Dear colleague,

A shear strain in the $(001)$ plane gives the two conduction valleys on the $[001]$ axis, the $\Delta_2$ pair, different masses along $[110]$ and $[1\bar{1}0]$. I derive this splitting from the two-band model at the X point, express it through the stress that you apply along a nanosheet, and evaluate it for a model silicon sheet in tension.

\subsection*{Premises and conventions}

The axes $x,y,z$ lie along $[100]$, $[010]$ and $[001]$ of a crystal with the diamond structure. The wave vector $\mathbf{k}$ is measured from the X point on the $z$ axis. The strain $\varepsilon$ is a homogeneous symmetric tensor with $\varepsilon_{xy}=\frac12(\partial u_x/\partial y+\partial u_y/\partial x)$, where $\mathbf{u}$ is the displacement, so the engineering shear is $2\varepsilon_{xy}$. Tensile stress counts as positive. The mass along a direction is defined by $1/m=\hbar^{-2}\,\partial^2E/\partial k^2$ at the band minimum, with $k$ the wave-vector component along that direction.

My first premise is that the conduction states near X are combinations of two orbital states, degenerate at X in the unstrained crystal, and that spin does not enter. The Hamiltonian is then a Hermitian $2\times2$ matrix,
\begin{equation}
H=a_0\,\mathbf{1}+a_1\tau_1+a_2\tau_2+a_3\tau_3 ,
\label{eq:pauli}
\end{equation}
where the $\tau_i$ are the Pauli matrices in the space of the two states and the $a_i$ are real functions of $\mathbf{k}$ and $\varepsilon$.

The second premise is that the $a_i$ contain terms up to second order in $\mathbf{k}$ and up to first order in $\varepsilon$, and no products of wave vector and strain.

The third premise fixes the symmetry of the two states. I require
\begin{equation}
U\,H(\mathbf{k},\varepsilon)\,U^\dagger=H(R\mathbf{k},R\varepsilon R^{T})
\label{eq:sym}
\end{equation}
for a quarter turn about $z$, a diagonal mirror and the inversion, represented as follows:
\begin{equation}
\begin{array}{ll}
R_1\mathbf{k}=(-k_y,k_x,k_z), & U_1=\tau_3,\\
R_2\mathbf{k}=(k_y,k_x,k_z), & U_2=\mathbf{1},\\
R_3\mathbf{k}=(-k_x,-k_y,-k_z), & U_3=\tau_1 .
\end{array}
\label{eq:ops}
\end{equation}
Thus the quarter turn distinguishes the two states by a relative sign, and the inversion exchanges them. An overall phase of $U$, such as that from a translation accompanying the operation, cancels in Eq.~\eqref{eq:sym}.

\subsection*{The Hamiltonian}

Conjugation with one Pauli matrix leaves that matrix unchanged and reverses the other two. Equation~\eqref{eq:sym} therefore assigns to each coefficient a definite sign under $(R_1,R_2,R_3)$:
\begin{equation}
a_0:(+,+,+),\quad a_1:(-,+,+),\quad a_2:(-,+,-),\quad a_3:(+,+,-).
\end{equation}
Applying $R_1$ twice reverses $k_x$ and $k_y$ and must leave every coefficient unchanged. This excludes $k_x$, $k_y$, $k_xk_z$, $k_yk_z$, $\varepsilon_{xz}$ and $\varepsilon_{yz}$. Every coefficient is also even under the mirror, which excludes $k_x^2-k_y^2$ and $\varepsilon_{xx}-\varepsilon_{yy}$.

Of the remaining terms, a constant, $k_z^2$, $k_x^2+k_y^2$, $\varepsilon_{zz}$ and $\varepsilon_{xx}+\varepsilon_{yy}$ have the signs of $a_0$. The terms $k_xk_y$ and $\varepsilon_{xy}$ have those of $a_1$, and $k_z$ has those of $a_3$. No term is left for $a_2$, which vanishes. With the zero of energy at the unstrained X level, I name the constants by writing
\begin{equation}
H=\left[E_\varepsilon+\frac{\hbar^2k_z^2}{2m_l}+\frac{\hbar^2k_\perp^2}{2m_t}\right]\mathbf{1}
+\frac{\hbar^2k_0k_z}{m_l}\,\tau_3+w\,\tau_1 ,
\label{eq:H}
\end{equation}
where $k_\perp^2=k_x^2+k_y^2$ and
\begin{equation}
w=d-\frac{\hbar^2k_xk_y}{M},\qquad d=D\varepsilon_{xy},\qquad
E_\varepsilon=\Xi_d\,\mathrm{tr}\,\varepsilon+\Xi_u\varepsilon_{zz}.
\label{eq:w}
\end{equation}
Here $d$ is the shear coupling and $M$ is the interband coupling mass. The masses $m_l$, $m_t$, $M$, the wave number $k_0$ and the deformation potentials $D$, $\Xi_d$, $\Xi_u$ are assumed parameters of the model. The shear and the product $k_xk_y$ share one matrix element because they transform alike, and this lets the shear act on the transverse curvature.

Two signs are a matter of convention. Exchanging the two basis states reverses the $\tau_3$ term, so I take $k_0>0$. Reversing the sign of one basis state reverses $D$ and $M$ together, so I take $M>0$. After these choices the sign of $D$ has physical meaning. My fourth premise is that $m_l>0$ and $M>m_t>0$.

\subsection*{The bands and their separation}

The matrices $\tau_1$ and $\tau_3$ anticommute and square to unity. The traceless part of Eq.~\eqref{eq:H} therefore has the square $S^2\mathbf{1}$ and the eigenvalues $\pm S$, and the two bands are
\begin{equation}
E_\pm=E_\varepsilon+\frac{\hbar^2k_z^2}{2m_l}+\frac{\hbar^2k_\perp^2}{2m_t}\pm S,\qquad
S=\sqrt{\left(\frac{\hbar^2k_0k_z}{m_l}\right)^2+w^2}.
\label{eq:bands}
\end{equation}
Without strain and on the $z$ axis, $w=0$ and $H$ is diagonal. Its entries are the parabolas $\hbar^2[(k_z\pm k_0)^2-k_0^2]/2m_l$, which cross at X and have their minima at $k_z=\mp k_0$. One minimum lies inside the Brillouin zone on the positive $z$ axis. A reciprocal lattice vector carries the other to the negative $z$ axis. These two minima are the $\Delta_2$ pair.

At either unstrained minimum the upper band lies above the lower by $2S$. I call this separation $G$ and measure the shear coupling against it:
\begin{equation}
G=\frac{2\hbar^2k_0^2}{m_l},\qquad h=\frac{2d}{G}.
\label{eq:G}
\end{equation}
The pure number $h$ has the sign of $D\varepsilon_{xy}$, so it reverses when the shear does.

\subsection*{The minimum under shear}

The masses are curvatures at the minimum of the strained band, so I locate that minimum first. Put $q=k_z/k_0$, $\eta=2w/G$ and $s=\sqrt{q^2+\eta^2}$. Then $S=Gs/2$ and $\hbar^2k_z^2/2m_l=Gq^2/4$. Using $q^2=s^2-\eta^2$ and completing the square gives
\begin{equation}
E_--E_\varepsilon-\frac{\hbar^2k_\perp^2}{2m_t}
=\frac{G}{4}\left(q^2-2s\right)
=\frac{G}{4}\left[(s-1)^2-1-\eta^2\right].
\label{eq:square}
\end{equation}
At fixed $k_x$ and $k_y$ the value of $\eta$ is fixed, and varying $k_z$ takes $s$ through all values $s\ge|\eta|$. If $|\eta|\le1$, the lowest energy is reached at $s=1$. If $|\eta|>1$, it is reached at $s=|\eta|$, that is at $k_z=0$. The lowest energy at given transverse wave vector, which I call the valley floor, is therefore
\begin{equation}
E_{\mathrm{f}}=E_\varepsilon+\frac{\hbar^2k_\perp^2}{2m_t}+F(w),\qquad
F(w)=\begin{cases}-G/4-w^2/G, & |w|\le G/2,\\ -|w|, & |w|\ge G/2.\end{cases}
\label{eq:floor}
\end{equation}

It remains to minimise over $k_x$ and $k_y$. The two branches of $F$ join with equal value and slope, and $|F'|\le1$ on both, so $F(w)\ge F(d)-|w-d|$. Since $|k_xk_y|\le k_\perp^2/2$, Eq.~\eqref{eq:w} gives $|w-d|\le\hbar^2k_\perp^2/2M$. Together these inequalities yield
\begin{equation}
E_{\mathrm{f}}\ge E_\varepsilon+F(d)+\frac{\hbar^2k_\perp^2}{2}\left(\frac1{m_t}-\frac1M\right).
\end{equation}
The last term is positive for $k_\perp\neq0$ by the fourth premise, and equality holds at $k_\perp=0$. The lowest points of the band thus stay on the $z$ axis, where $w=d$ and $\eta=h$. For $|h|<1$ the condition $s=1$ places them at
\begin{equation}
k_z=\pm k_{\mathrm{m}},\qquad k_{\mathrm{m}}=k_0\sqrt{1-h^2},\qquad
E_{\min}=E_\varepsilon-\frac{G}{4}\left(1+h^2\right).
\label{eq:min}
\end{equation}
Shear of either sign moves both valleys towards X and lowers them by $Gh^2/4$. The condition $s=1$ also says that
\begin{equation}
S=\frac{G}{2}\quad\text{at the minimum, for all } |h|<1 .
\label{eq:Smin}
\end{equation}
The valley moves by just the amount that keeps the band separation at its minimum equal to $G$.

\subsection*{The masses}

I now expand $E_-$ about either minimum to second order in $k_x$, $k_y$ and $\kappa=k_z\mp k_{\mathrm{m}}$. The expansion exists because $S$ is not zero there. The change of the coupling, $w-d=-\hbar^2k_xk_y/M$, is itself of second order. Its square and its product with $\kappa$ are of higher order, so the first derivative of $S$ with respect to $w$ suffices. By Eqs.~\eqref{eq:bands} and \eqref{eq:Smin},
\begin{equation}
\left.\frac{\partial S}{\partial w}\right|_{\min}=\left.\frac{w}{S}\right|_{\min}=\frac{d}{G/2}=h .
\label{eq:slope}
\end{equation}
The lower band contains $-S$, and so it gains the term $-h(w-d)=+h\hbar^2k_xk_y/M$.

Along the axis, differentiating Eq.~\eqref{eq:square} twice at $\eta=h$ gives
\begin{equation}
\frac{\partial^2E_-}{\partial q^2}=\frac{G}{2}\left(1-\frac1s+\frac{q^2}{s^3}\right),
\end{equation}
which equals $G(1-h^2)/2$ at the minimum. Division by $k_0^2$ and use of Eq.~\eqref{eq:G} turn this into the curvature $\hbar^2(1-h^2)/m_l$ in $k_z$. To second order the valley is therefore
\begin{equation}
E_-=E_{\min}+\frac{\hbar^2(k_x^2+k_y^2)}{2m_t}+h\,\frac{\hbar^2k_xk_y}{M}
+\frac{\hbar^2(1-h^2)\kappa^2}{2m_l}.
\label{eq:quad}
\end{equation}
No term mixes $\kappa$ with the transverse components, so $z$ remains a principal axis, with mass $m_z=m_l/(1-h^2)$. The expression is the same for both valleys of the pair, so their anisotropies do not cancel.

The transverse part becomes diagonal in the components along $[110]$ and $[1\bar{1}0]$,
\begin{equation}
k_1=\frac{k_x+k_y}{\sqrt2},\qquad k_2=\frac{k_x-k_y}{\sqrt2},
\end{equation}
for which $k_x^2+k_y^2=k_1^2+k_2^2$ and $k_xk_y=(k_1^2-k_2^2)/2$. It then reads
\begin{equation}
\frac{\hbar^2k_1^2}{2}\left(\frac1{m_t}+\frac hM\right)+\frac{\hbar^2k_2^2}{2}\left(\frac1{m_t}-\frac hM\right),
\end{equation}
and its two curvatures are the result:
\begin{equation}
\boxed{\;\frac1{m_{[110]}}=\frac1{m_t}+\frac hM,\qquad
\frac1{m_{[1\bar{1}0]}}=\frac1{m_t}-\frac hM,\qquad h=\frac{2d}{G},\quad |h|<1.\;}
\label{eq:result}
\end{equation}
Both masses are positive because $M>m_t$. For $h>0$ the light direction is $[110]$, and reversing the shear interchanges the two masses.

I made no expansion in $h$. Within the four premises the inverse masses are linear in the shear over the whole interval $|h|<1$, and this follows from the motion of the valley: at the old position $k_z=k_0$ the slope in Eq.~\eqref{eq:slope} would be $h/\sqrt{1+h^2}$. At $|h|=1$ the two valleys merge at X. For $|h|>1$ the minimum stays there, with $S=|d|$, and the slope is the sign of $h$. That sign then replaces $h$ in the two inverse masses, so the splitting saturates.

\subsection*{The range of the parabolic form}

Equation~\eqref{eq:floor} gives the departure of the valley floor from a parabola. Inserting $w$ from Eq.~\eqref{eq:w}, with $|h|<1$ and $|w|\le G/2$, and multiplying out the square yields
\begin{equation}
E_{\mathrm{f}}-E_{\min}=\frac{\hbar^2k_\perp^2}{2m_t}+h\,\frac{\hbar^2k_xk_y}{M}-\frac{\hbar^4k_x^2k_y^2}{M^2G}.
\end{equation}
The quadratic terms reproduce Eq.~\eqref{eq:quad}. Along either diagonal $k_x^2k_y^2=k_\perp^4/4$. With $m$ the mass for that diagonal and $K=\hbar^2k_\perp^2/2m$ the parabolic kinetic energy, the floor is
\begin{equation}
E_{\mathrm{f}}-E_{\min}=K\left[1-\left(\frac mM\right)^2\frac KG\right].
\label{eq:quartic}
\end{equation}
The second term in the bracket is the fraction by which the floor falls below the parabola. The condition on $w$ becomes $|d\mp Km/M|\le G/2$, with the upper sign for $[110]$.

\subsection*{The same splitting in a subband}

To confine the electrons in a $(001)$ sheet, add a potential $V(z)\,\mathbf{1}$ to Eq.~\eqref{eq:H} and replace $k_z$ by $-i\,\partial/\partial z$. The components $k_x$ and $k_y$ still enter through the additive term $\hbar^2k_\perp^2/2m_t$ and through $w$, and nowhere else. A nondegenerate level of the problem in $z$ therefore has the energy $\hbar^2k_\perp^2/2m_t+E_n(w)$. Expanding $E_n$ to first order in $w-d$, as before, gives the two inverse masses of Eq.~\eqref{eq:result} with $h$ replaced by
\begin{equation}
h_n=-\left.\frac{\partial E_n}{\partial w}\right|_{w=d}=-\langle\tau_1\rangle_n .
\label{eq:hn}
\end{equation}
The second equality is the Hellmann--Feynman theorem for a normalised nondegenerate state, with $\partial H/\partial w=\tau_1$. The eigenvalues of $\tau_1$ are $\pm1$, so $|h_n|\le1$. At the band edge with $V=0$, the function $F$ takes the place of $E_n$, and $-F'(d)=2d/G$ returns $h$. From here on I take $V=0$, so the masses I quote are those of the band edge.

\subsection*{From your stress to the splitting}

I take the sheet to carry a uniform uniaxial stress $\sigma$ along $\mathbf{n}=(1,1,0)/\sqrt2$, with its top, bottom and side faces free of traction. The stress tensor is $\sigma_{ij}=\sigma n_in_j$. In the cubic axes $\sigma_{xx}=\sigma_{yy}=\sigma_{xy}=\sigma/2$, and the components with an index $z$ vanish. Hooke's law for a linearly elastic cubic crystal reads
\begin{equation}
\sigma_{xx}=(C_{11}-C_{12})\,\varepsilon_{xx}+C_{12}\,\mathrm{tr}\,\varepsilon,\qquad
\sigma_{xy}=2C_{44}\,\varepsilon_{xy},
\end{equation}
with the other components following by cyclic permutation. The shear equations give $\varepsilon_{xy}$ and $\varepsilon_{xz}=\varepsilon_{yz}=0$. Subtracting the normal equations from one another removes the trace, so $\varepsilon_{yy}=\varepsilon_{xx}$ and
\begin{equation}
\varepsilon_{xy}=\frac{\sigma}{4C_{44}},\qquad
\varepsilon_{xx}-\varepsilon_{zz}=\frac{\sigma}{2(C_{11}-C_{12})}.
\label{eq:strain}
\end{equation}
The normal strains enter Eq.~\eqref{eq:H} through the constant $E_\varepsilon$ and leave the curvatures unchanged. The shear gives
\begin{equation}
h=\frac{D\sigma}{2C_{44}G},\qquad |h|<1\ \Longleftrightarrow\ |\sigma|<\sigma_c=\frac{2C_{44}G}{|D|}.
\label{eq:hstress}
\end{equation}
For $D>0$, tension makes the electrons lighter along the sheet and heavier across it. If you measure both band-edge masses, half the sum of their inverses gives $1/m_t$ at any stress below $\sigma_c$ in magnitude. Half the difference is $D\sigma/(2C_{44}GM)$, so its slope against stress fixes the combination $D/(GM)$.

The four valleys on the $x$ and $y$ axes, the $\Delta_4$ set, obey Eq.~\eqref{eq:H} with the axes permuted. Their shear couplings are $D\varepsilon_{yz}$ and $D\varepsilon_{zx}$, which vanish here, so they keep their masses. Their minima lie at $\Xi_d\,\mathrm{tr}\,\varepsilon+\Xi_u\varepsilon_{xx}-G/4$. Subtracting $E_{\min}$ of Eq.~\eqref{eq:min} cancels $\Xi_d$ and leaves
\begin{equation}
E_{\Delta_4}-E_{\Delta_2}=\frac{\Xi_u\,\sigma}{2(C_{11}-C_{12})}+\frac{Gh^2}{4}.
\label{eq:offset}
\end{equation}
For $\Xi_u>0$, tension therefore puts the pair with the split masses lowest.

To turn the masses into a mobility I add a transport premise: the electrons of the pair follow the parabolic form \eqref{eq:quad} and relax with a single time $t_r$ that depends on neither energy nor stress. In a weak electric field $\mathcal{E}$ along a principal axis, their drift velocity obeys $\dot v=-e\mathcal{E}/m-v/t_r$, where $e$ is the elementary charge. The steady state has the mobility $\mu=et_r/m$. Relative to the unstressed value $\mu_0=et_r/m_t$ of the same pair,
\begin{equation}
\frac{\mu_{[110]}}{\mu_0}=1+h\,\frac{m_t}{M},\qquad
\frac{\mu_{[1\bar{1}0]}}{\mu_0}=1-h\,\frac{m_t}{M}.
\label{eq:mu}
\end{equation}

\subsection*{A silicon sheet in tension}

Take a $(001)$ silicon nanosheet along $[110]$ under a tension of 1 GPa. For the elastic constants I use the compiled values listed by Oses (2018): $C_{11}=165.64$ GPa, $C_{12}=63.94$ GPa and $C_{44}=79.51$ GPa. For the bands I assume the round model parameters $m_t=0.2\,m_e$, $m_l=0.9\,m_e$, $M=0.25\,m_e$, $G=0.5$ eV, $D=14$ eV and $\Xi_u=9$ eV, where $m_e$ is the free-electron mass. They satisfy $M>m_t$, and Eq.~\eqref{eq:G} gives $k_0=1.72\ \mathrm{nm}^{-1}$. The strains below follow from the compiled constants; the energies, masses and mobilities are the model's.

Equation~\eqref{eq:strain} gives $\varepsilon_{xy}=0.314\,\%$ and $\varepsilon_{xx}-\varepsilon_{zz}=0.492\,\%$. The shear coupling is $d=44.0$ meV, and so $h=0.176$. The valleys would merge at $\sigma_c=5.68$ GPa, so the applied stress lies within the range of Eq.~\eqref{eq:result}. The minima move to $k_{\mathrm{m}}=0.984\,k_0$, and the longitudinal mass becomes $m_z=0.929\,m_e$. By Eq.~\eqref{eq:offset} the $\Delta_2$ pair lies 48.1 meV below the $\Delta_4$ set, of which 3.88 meV comes from the shear.

The transverse masses are
\begin{equation}
m_{[110]}=0.175\,m_e,\qquad m_{[1\bar{1}0]}=0.233\,m_e .
\end{equation}
At a kinetic energy $K=k_BT=25.9$ meV, corresponding to 300 K, the condition on $w$ holds along both diagonals. Equation~\eqref{eq:quartic} then puts the valley floor below the parabola by 2.5\,\% along $[110]$ and by 4.5\,\% along $[1\bar{1}0]$.

In this model your 1 GPa of tension thus lowers the $\Delta_2$ mass along the channel by 12.3\,\% and raises the mass across it by 16.4\,\%. At fixed relaxation time, Eq.~\eqref{eq:mu} makes the mobility of these electrons 14.1\,\% higher along the channel and lower by the same fraction across it.

Compared with the curvatures at the old position $k_z=k_0$, the inverse masses at the moving minimum split further as the tension grows, as the plot shows for $m_t/M=0.80$, $G=0.5$ eV and $D=14$ eV. They are linear in $\sigma$ until the valleys merge at $\sigma_c=5.68$ GPa, and then saturate at $m_t/m=1\pm m_t/M$. The curves for fixed $k_z$, with $h/\sqrt{1+h^2}$ in place of $h$, nearly coincide with them at your 1 GPa but bend away well before $\sigma_c$.

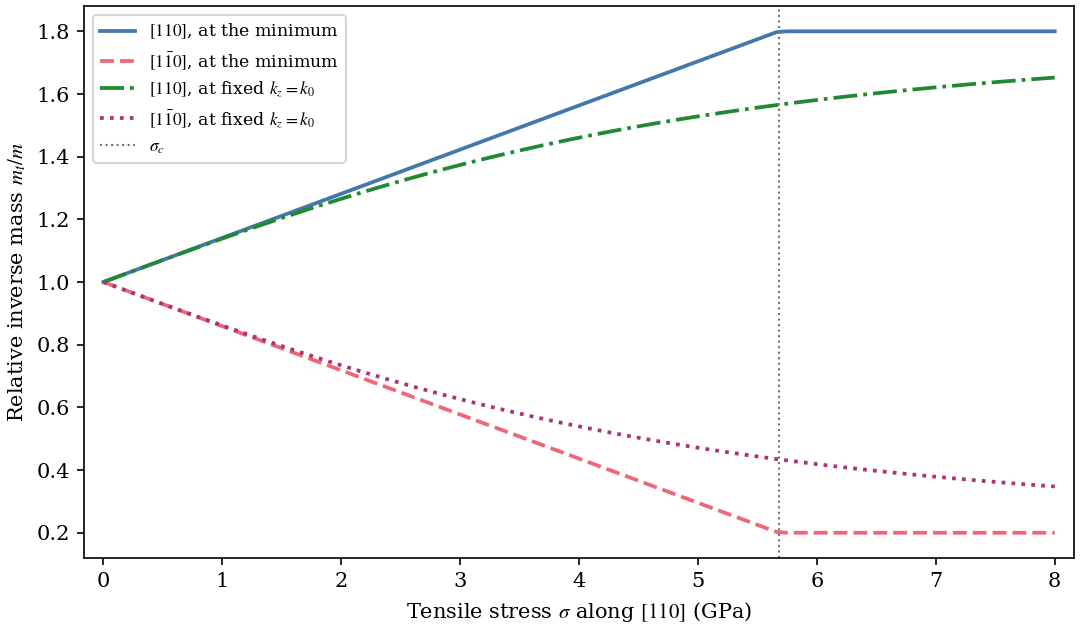

